\section*{Zero-field splitting and $g$ anisotropy of an $A_2$ term: why the wrong sign for a model of ruby?}

\textbf{Question.} An octahedral $d^3$ or $d^8$ ion has an orbitally nondegenerate $A_2$ ground term, so its orbital angular momentum is quenched. How does an axial distortion then split the spin levels and make $g$ anisotropic? I would like to derive $D$, $g_\parallel$ and $g_\perp$ from the splitting of the excited $T_2$ term, and to see why in a tetragonal field that splitting contains $Dt$ but not $Ds$.

I also want to try the result on a model of ruby: a Cr$^{3+}$ ion ($d^3$) in an octahedron with an assumed trigonal distortion and an assumed target splitting $2D=-0.38$ cm$^{-1}$. When I put the nondegenerate component of $T_2$ above the degenerate pair, my $D$ comes out positive. Which premise should I give up?

\bigskip
\textbf{Answer.} The seven problems below rest on three premises.

\begin{enumerate}
\item The states kept are those of highest spin, built from pure $d$ orbitals: ${}^4F$ and ${}^4P$ for $d^3$ ($S=3/2$), ${}^3F$ and ${}^3P$ for $d^8$ ($S=1$). Terms of lower spin are left out.
\item The orbital Hamiltonian $H_0$, electron repulsion plus ligand field, is independent of spin and invariant under time reversal. Its octahedral part puts $A_2$ lowest. Its axial part is small compared with the gaps between the octahedral terms and has the rotational symmetry $D_4$ (tetragonal) or $D_3$ (trigonal) about $z$.
\item Spin--orbit and Zeeman energies are small compared with the orbital excitation energies, and their sum $V$ is treated to second order.
\end{enumerate}

With angular momenta in units of $\hbar$ and $g_e=2.0023$,
\begin{equation}\label{eq:V}
V=\lambda\,\mathbf L\cdot\mathbf S+\mu_B\,\mathbf B\cdot(\mathbf L+g_e\mathbf S).
\end{equation}
In a state of highest spin each of the three electrons, or two holes, carries an equal share of $\mathbf S$, and a hole has the opposite sign of coupling. In terms of the one-electron constant $\zeta>0$, therefore, $\lambda=\zeta/3$ for $d^3$ and $\lambda=-\zeta/2$ for $d^8$.

The parameters sought are defined by the spin Hamiltonian
\begin{equation}\label{eq:HS}
H_S=D\left[S_z^2-\tfrac13S(S+1)\right]+\mu_B\left[g_\parallel B_zS_z+g_\perp(B_xS_x+B_yS_y)\right].
\end{equation}
At zero field $E(\pm\frac32)-E(\pm\frac12)=2D$ for $S=3/2$, and $E(\pm1)-E(0)=D$ for $S=1$. Energies are quoted as wavenumbers. The ket $|m\rangle$ is the orbital state of the $F$ term with $L_z=m$, in the Condon--Shortley phase convention. The ligand field parameters $Dq$, $Ds$ and $Dt$ are single symbols, distinct from $D$.

\subsection*{Problem 1. The states that $\mathbf L$ reaches}

In a purely octahedral field, find the states that $\mathbf L$ connects to the $A_2$ state, and the matrix elements.

\textbf{Solution.} The $F$ term splits into $A_2+T_2+T_1$, and the $P$ term is $T_1$. Thus $A_2$ and $T_2$ occur once each and are pure $F$ states. Under rotations the $A_2$ state transforms like $xyz$. With $z$ along a fourfold axis it is
\begin{equation}
|A\rangle=\frac{|2\rangle-|{-2}\rangle}{\sqrt2}.
\end{equation}
The vector $\mathbf L$ transforms as $T_1$, and $A_2\otimes T_1=T_2$. Hence $L_i|A\rangle$ lies entirely in $T_2$, with no component along $|A\rangle$ or along any $T_1$ state.

The tensor $\langle A|L_iL_j|A\rangle$ is invariant under the rotations of the cube, so it is a multiple of $\delta_{ij}$. Its trace is $L(L+1)=12$, so it equals $4\delta_{ij}$. The three states
\begin{equation}\label{eq:t}
|t_i\rangle=\tfrac12L_i|A\rangle,\qquad\text{with}\qquad\langle t_j|L_i|A\rangle=2\delta_{ij},
\end{equation}
are therefore an orthonormal basis of $T_2$. Since $4\delta_{ij}$ has the same form in every Cartesian frame, \eqref{eq:t} also holds with $z$ along a threefold axis.

An axial field separates $|t_z\rangle$ from the degenerate pair $|t_x\rangle$, $|t_y\rangle$. Call their energies above the ground state $\Delta_\parallel$ and $\Delta_\perp$. In $D_4$ the ground state, $|t_z\rangle$ and the pair are $B_1$, $B_2$ and $E$. In $D_3$ they are $A_2$, $A_1$ and $E$.

\subsection*{Problem 2. Eliminating the orbital motion}

Let $|G\rangle$ be the nondegenerate ground state of $H_0$, axial field included. Derive \eqref{eq:HS} and find a relation between $D$ and the $g$ values.

\textbf{Solution.} The eigenstates $|n\rangle$ of $H_0$ can be chosen invariant under time reversal. In such a basis the matrices of $\mathbf L$ are imaginary and antisymmetric, so $\langle G|\mathbf L|G\rangle=0$. The first-order part of \eqref{eq:V} is then $g_e\mu_B\mathbf B\cdot\mathbf S$.

The part of $V$ that connects different orbital states is $\mathbf L\cdot(\lambda\mathbf S+\mu_B\mathbf B)$. Degenerate perturbation theory in the $2S+1$ spin states of $|G\rangle$ gives
\begin{equation}
H^{(2)}=-\sum_{ij}\Lambda_{ij}(\lambda S_i+\mu_BB_i)(\lambda S_j+\mu_BB_j),
\end{equation}
\begin{equation}\label{eq:Lam}
\Lambda_{ij}=\sum_{n\ne G}\frac{\langle G|L_i|n\rangle\langle n|L_j|G\rangle}{E_n-E_G}.
\end{equation}
Each numerator is a product of two imaginary numbers, so the Hermitian tensor $\Lambda$ is real and symmetric. A threefold or fourfold axis makes it diagonal, with $\Lambda_{zz}=\Lambda_\parallel$ and $\Lambda_{xx}=\Lambda_{yy}=\Lambda_\perp$.

The terms quadratic in $\mathbf B$ shift all spin levels equally and are dropped. The cross terms are $-2\lambda\mu_B\sum_i\Lambda_{ii}B_iS_i$ and add to the first-order Zeeman energy. With $S_x^2+S_y^2=S(S+1)-S_z^2$, the terms in $\lambda^2$ become
\begin{equation}
\lambda^2(\Lambda_\perp-\Lambda_\parallel)S_z^2-\lambda^2\Lambda_\perp S(S+1).
\end{equation}
Up to a constant the sum has the form \eqref{eq:HS}, with
\begin{equation}\label{eq:gen}
g_i=g_e-2\lambda\Lambda_i\quad(i=\parallel,\perp),\qquad D=\lambda^2(\Lambda_\perp-\Lambda_\parallel).
\end{equation}
Since $g_\parallel-g_\perp=2\lambda(\Lambda_\perp-\Lambda_\parallel)$, the tensor $\Lambda$ can be eliminated:
\begin{equation}\label{eq:rel}
D=\frac{\lambda}{2}\,(g_\parallel-g_\perp).
\end{equation}
The derivation of \eqref{eq:rel} used the three premises and no particular form of the orbital states.

\subsection*{Problem 3. The contribution of the split $T_2$ term}

Add a fourth premise: the axial field shifts the states of Problem 1 without mixing them with $T_1$ states. Find $g_\parallel$, $g_\perp$ and $D$, and discuss their signs.

\textbf{Solution.} Now $|G\rangle=|A\rangle$. By \eqref{eq:t}, each diagonal element of \eqref{eq:Lam} consists of a single term, $\Lambda_i=4/\Delta_i$. Then \eqref{eq:gen} gives
\begin{equation}\label{eq:g}
g_\parallel=g_e-\frac{8\lambda}{\Delta_\parallel},\qquad g_\perp=g_e-\frac{8\lambda}{\Delta_\perp},
\end{equation}
\begin{equation}\label{eq:D}
D=4\lambda^2\left(\frac1{\Delta_\perp}-\frac1{\Delta_\parallel}\right).
\end{equation}
Both $g$ values lie below $g_e$ for $d^3$, where $\lambda>0$, and above it for $d^8$. The sign of $D$ is that of $\Delta_\parallel-\Delta_\perp$ for either configuration, because $\lambda$ enters squared. For equal gaps the shift of $g$ remains, while $D$ and the anisotropy vanish.

\subsection*{Problem 4. The gaps in a tetragonal field}

Define $Dq$, $Ds$ and $Dt$ by the one-electron energies
\begin{equation}
\begin{aligned}
\epsilon(x^2-y^2)&=6Dq+2Ds-Dt,\\
\epsilon(z^2)&=6Dq-2Ds-6Dt,\\
\epsilon(xy)&=-4Dq+2Ds-Dt,\\
\epsilon(yz)=\epsilon(zx)&=-4Dq-Ds+4Dt.
\end{aligned}
\end{equation}
Find $\Delta_\parallel$ and $\Delta_\perp$ to first order in $Ds$ and $Dt$, and decide whether \eqref{eq:g} and \eqref{eq:D} hold to that order.

\textbf{Solution.} For $d^3$ with $M_S=3/2$, the state $|A\rangle$ is the determinant with $xy$, $yz$ and $zx$ occupied. For $d^8$ with $M_S=1$, the five spin-up orbitals are full and the three spin-down electrons occupy the same three orbitals, so the following excitation energies apply to both.

The one-electron operator $l_z$ turns $yz$ and $zx$ into each other, which contributes nothing to $L_z|A\rangle$ by the Pauli principle. It turns $xy$ into $x^2-y^2$, with a factor of modulus 2. Thus $|t_z\rangle$ is the excitation $xy\to x^2-y^2$. By cyclic permutation, $|t_x\rangle$ is $yz\to y^2-z^2$ and $|t_y\rangle$ is $zx\to z^2-x^2$.

All these states belong to the $F$ term and have the same repulsion energy, so the first-order gaps are differences of orbital energies. For normalised orbitals,
\begin{equation}
d_{y^2-z^2}=-\tfrac12\,d_{x^2-y^2}-\tfrac{\sqrt3}{2}\,d_{z^2},
\end{equation}
and the mean energy of this orbital is
\begin{equation}
\tfrac14\epsilon(x^2-y^2)+\tfrac34\epsilon(z^2)=6Dq-Ds-\tfrac{19}{4}Dt.
\end{equation}
It contains the same $-Ds$ as $\epsilon(yz)$. Likewise $\epsilon(x^2-y^2)$ and $\epsilon(xy)$ contain the same $2Ds$. Subtraction gives
\begin{equation}\label{eq:gaps}
\Delta_\parallel=10Dq,\qquad\Delta_\perp=10Dq-\tfrac{35}{4}Dt.
\end{equation}
To first order the $T_2$ splitting is $\frac{35}{4}Dt$, independent of $Ds$.

As for mixing, $B_1$ and $B_2$ occur once each among the states kept, so $|A\rangle$ and $|t_z\rangle$ remain eigenstates. The state $|t_x\rangle$ does couple to the $T_1$ determinant in which $yz$ is replaced by $d_{x^2}=\frac{\sqrt3}{2}d_{x^2-y^2}-\frac12d_{z^2}$. The matrix element is
\begin{equation}
\tfrac{\sqrt3}{4}\left[\epsilon(z^2)-\epsilon(x^2-y^2)\right]=-\tfrac{\sqrt3}{4}(4Ds+5Dt).
\end{equation}
Because $\mathbf L$ has no element between $|A\rangle$ and $T_1$, this coupling changes both the numerators and the denominators that contribute to \eqref{eq:Lam} at second order in the axial field. Equations \eqref{eq:g} and \eqref{eq:D} therefore hold to first order. Expanding them with \eqref{eq:gaps},
\begin{equation}\label{eq:lin}
D\simeq\frac{35\lambda^2Dt}{(10Dq)^2},\qquad g_\parallel-g_\perp\simeq\frac{70\lambda\,Dt}{(10Dq)^2}.
\end{equation}

\subsection*{Problem 5. A tetragonal model in numbers}

Take a model $d^3$ ion with the assumed values $\lambda=90$ cm$^{-1}$, $Dq=1800$ cm$^{-1}$ and $Dt=50$ cm$^{-1}$. Evaluate $2D$ and the $g$ values, and compare them with a diagonalisation of $H_0+V$.

\textbf{Solution.} Equation \eqref{eq:gaps} gives $\Delta_\parallel=18000$ cm$^{-1}$ and $\Delta_\perp=17562.5$ cm$^{-1}$. From \eqref{eq:g} and \eqref{eq:D},
\begin{equation}
g_\parallel=1.9623,\qquad g_\perp=1.9613,\qquad 2D=0.0897\ \mathrm{cm}^{-1}.
\end{equation}
The linearised form \eqref{eq:lin} gives $2D=0.0875$ cm$^{-1}$. Since $D>0$, the doublet $M_S=\pm\frac12$ lies lowest.

For the diagonalisation, let $H_0$ have $|A\rangle$ at zero, the $|t_i\rangle$ at the gaps just found, and the other three $F$ states at an assumed energy of 25000 cm$^{-1}$, with the $P$ term uncoupled. Seven orbital states times four spin states give a $28\times28$ matrix. At zero field its two lowest doublets are separated by 0.0901 cm$^{-1}$.

The $g$ values follow from fields with $\mu_BB\ll|D|$. According to \eqref{eq:HS}, a field along $z$ splits the $\pm\frac32$ doublet by $3g_\parallel\mu_BB$. A field along $x$ splits the $\pm\frac12$ doublet by $2g_\perp\mu_BB$, because $\langle\frac12|S_x|{-\frac12}\rangle=1$. The eigenvalues give $g_\parallel=1.9621$ and $g_\perp=1.9611$. The second-order formulas reproduce the splitting and both shifts $g_i-g_e$ to within 3 percent.

\subsection*{Problem 6. A trigonal field mixes the ground state}

Take $z$ along a threefold axis. Show that the fourth premise can fail at first order in the axial field, and correct \eqref{eq:g} and \eqref{eq:D}.

\textbf{Solution.} A rotation by $2\pi/3$ leaves $|A\rangle$ unchanged, so in the new frame it is built from $m=0$ and $m=\pm3$. Time reversal gives $m=\pm3$ equal weights, and $\langle A|L_z^2|A\rangle=4$ fixes their total weight at $4/9$. The relative phases are set by the choice of the $x$ axis. With $|u\rangle=(|3\rangle-|{-3}\rangle)/\sqrt2$, choose it so that
\begin{equation}
|A\rangle=\tfrac{\sqrt5}{3}|0\rangle+\tfrac23|u\rangle.
\end{equation}
Equation \eqref{eq:t} then gives
\begin{equation}
|t_z\rangle=\frac{|3\rangle+|{-3}\rangle}{\sqrt2},\qquad
|t_x\rangle=\tfrac{\sqrt{15}}{6}\bigl(|1\rangle+|{-1}\rangle\bigr)+\tfrac{\sqrt3}{6}\bigl(|2\rangle-|{-2}\rangle\bigr).
\end{equation}
The remaining combination of $m=0,\pm3$,
\begin{equation}
|w\rangle=-\tfrac23|0\rangle+\tfrac{\sqrt5}{3}|u\rangle,
\end{equation}
is orthogonal to $|A\rangle$ and to all $|t_i\rangle$, so it belongs to $T_1$. The rotations of $D_3$ preserve $|m|$, so $|0\rangle$ and $|u\rangle$ each have the symmetry of $|A\rangle$, and so does $|w\rangle$. A trigonal field can therefore couple $|w\rangle$ to the ground state.

Within the $F$ term, the axial fields of rank two and four combine, up to a constant, into $U=aL_z^2+bL_z^4$. The states above give
\begin{equation}
\langle w|U|A\rangle=2\sqrt5\,(a+9b),\qquad
\langle t_z|U|t_z\rangle-\langle t_x|U|t_x\rangle=\tfrac{15}{2}a+\tfrac{155}{2}b.
\end{equation}
These two combinations are linearly independent, so the $T_2$ splitting does not determine the mixing. Introduce as a separate parameter the real amplitude $\theta$ of $|w\rangle$ in the ground state. To first order, $|G\rangle=|A\rangle+\theta|w\rangle$ plus a $P$ admixture, which drops out of $\langle t_i|L_i|G\rangle$ because $\mathbf L$ does not connect $F$ with $P$.

The new matrix elements follow from $\langle t_i|L_i|w\rangle=\frac12\langle A|L_i^2|w\rangle$. Directly, $\langle A|L_z^2|w\rangle=2\sqrt5$. The elements of $L_x^2$ and $L_y^2$ are equal by the threefold symmetry, and the three add up to $12\langle A|w\rangle=0$, so each of these two is $-\sqrt5$. Hence
\begin{equation}
\langle t_z|L_z|G\rangle=2+\sqrt5\,\theta,\qquad\langle t_x|L_x|G\rangle=2-\tfrac{\sqrt5}{2}\,\theta.
\end{equation}
The elements of $\mathbf L$ from $|G\rangle$ to the $T_1$ states are of first order and enter \eqref{eq:Lam} squared. An admixture of $T_1$ in the $|t_i\rangle$ enters at second order, as in Problem 4. Keeping the terms linear in $\theta$,
\begin{equation}\label{eq:Lth}
\Lambda_\parallel=\frac{4}{\Delta_\parallel}\left(1+\sqrt5\,\theta\right),\qquad
\Lambda_\perp=\frac{4}{\Delta_\perp}\left(1-\tfrac{\sqrt5}{2}\,\theta\right).
\end{equation}
The $g$ values follow from \eqref{eq:gen}, and
\begin{equation}\label{eq:Dth}
D=4\lambda^2\left(\frac1{\Delta_\perp}-\frac1{\Delta_\parallel}\right)-2\sqrt5\,\theta\lambda^2\left(\frac1{\Delta_\perp}+\frac2{\Delta_\parallel}\right).
\end{equation}
Both terms are of first order in the trigonal field. Relation \eqref{eq:rel} still holds, since it does not depend on the form of $\Lambda$.

\subsection*{Problem 7. The model of ruby}

Model the Cr$^{3+}$ ion as $d^3$ in a site of assumed symmetry $D_3$, with $\lambda=90$ cm$^{-1}$ as before and assumed gaps $\Delta_\parallel=18400$ cm$^{-1}$ and $\Delta_\perp=18000$ cm$^{-1}$. The results are those of this model. Test \eqref{eq:D} against the target $2D=-0.38$ cm$^{-1}$, find the mixing that reaches the target, and give the $g$ values that go with it.

\textbf{Solution.} Without mixing, \eqref{eq:g} and \eqref{eq:D} give
\begin{equation}
g_\parallel=1.9632,\qquad g_\perp=1.9623,\qquad 2D=+0.0783\ \mathrm{cm}^{-1}.
\end{equation}
The test fails in sign and in size. The formula puts $M_S=\pm\frac12$ lowest, whereas the target puts $\pm\frac32$ lowest and is 4.9 times as large in magnitude. No choice of $\lambda$ repairs the sign. Solving \eqref{eq:D} for $\Delta_\parallel$ at fixed $\Delta_\perp$ and $\lambda$ would require $|t_z\rangle$ to lie 1719 cm$^{-1}$ below the pair, while the model has it 400 cm$^{-1}$ above.

Now give up the fourth premise. Write $D_0$ for the value of \eqref{eq:D} and set $D$ in \eqref{eq:Dth} equal to the target:
\begin{equation}
\theta=\frac{D_0-D}{2\sqrt5\,\lambda^2\left(1/\Delta_\perp+2/\Delta_\parallel\right)}=0.0385.
\end{equation}
The weight of $|w\rangle$ in the ground state is $\theta^2$, or 0.15 percent. This weight suffices to reverse the sign because $D$ is linear in the amplitude $\theta$, and the competing fractional splitting $(\Delta_\parallel-\Delta_\perp)/\Delta_\perp$ is itself as small as 2.2 percent.

Solving \eqref{eq:Dth} for $\theta$ amounts to finding where the sloping line in the figure meets the target; the line is $2D$ at fixed $\lambda=90$ cm$^{-1}$, $\Delta_\parallel=18400$ cm$^{-1}$ and $\Delta_\perp=18000$ cm$^{-1}$. It starts from the positive value $2D_0=0.0783$ cm$^{-1}$ that the $T_2$ splitting alone gives. The mixing cancels this contribution already at $\theta=0.0066$, beyond which the $\pm\frac32$ doublet lies lowest, and the target is reached at $\theta=0.0385$.

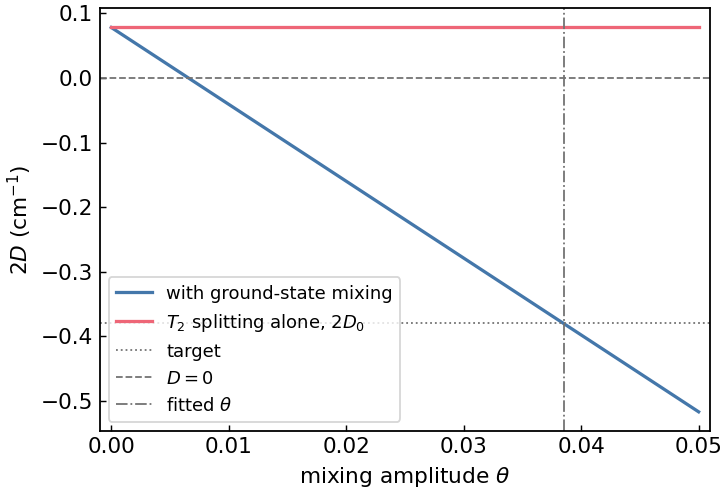

As a check, repeat the diagonalisation of Problem 5 with the present gaps, the ground state $\cos\theta\,|A\rangle+\sin\theta\,|w\rangle$, and the three remaining $F$ states at 25000 cm$^{-1}$. The $\pm\frac32$ doublet comes out lowest, with $2D=-0.385$ cm$^{-1}$, within 4 percent of the target.

Equations \eqref{eq:gen} and \eqref{eq:Lth} give $g_\parallel=1.9598$ and $g_\perp=1.9640$. The anisotropy has changed sign together with $D$, as \eqref{eq:rel} demands:
\begin{equation}
g_\parallel-g_\perp=\frac{2D}{\lambda}=-0.00422.
\end{equation}

The two formulas for $D$ thus test different premises. In this trigonal model the failure of \eqref{eq:D} can be removed by giving up the unmixed ground state while keeping the first three premises. A set of $D$, $g_\parallel$, $g_\perp$ and $\lambda$ that violates \eqref{eq:rel} cannot be fitted by any choice of $\theta$, $\Delta_\parallel$ and $\Delta_\perp$, and requires giving up one of those three.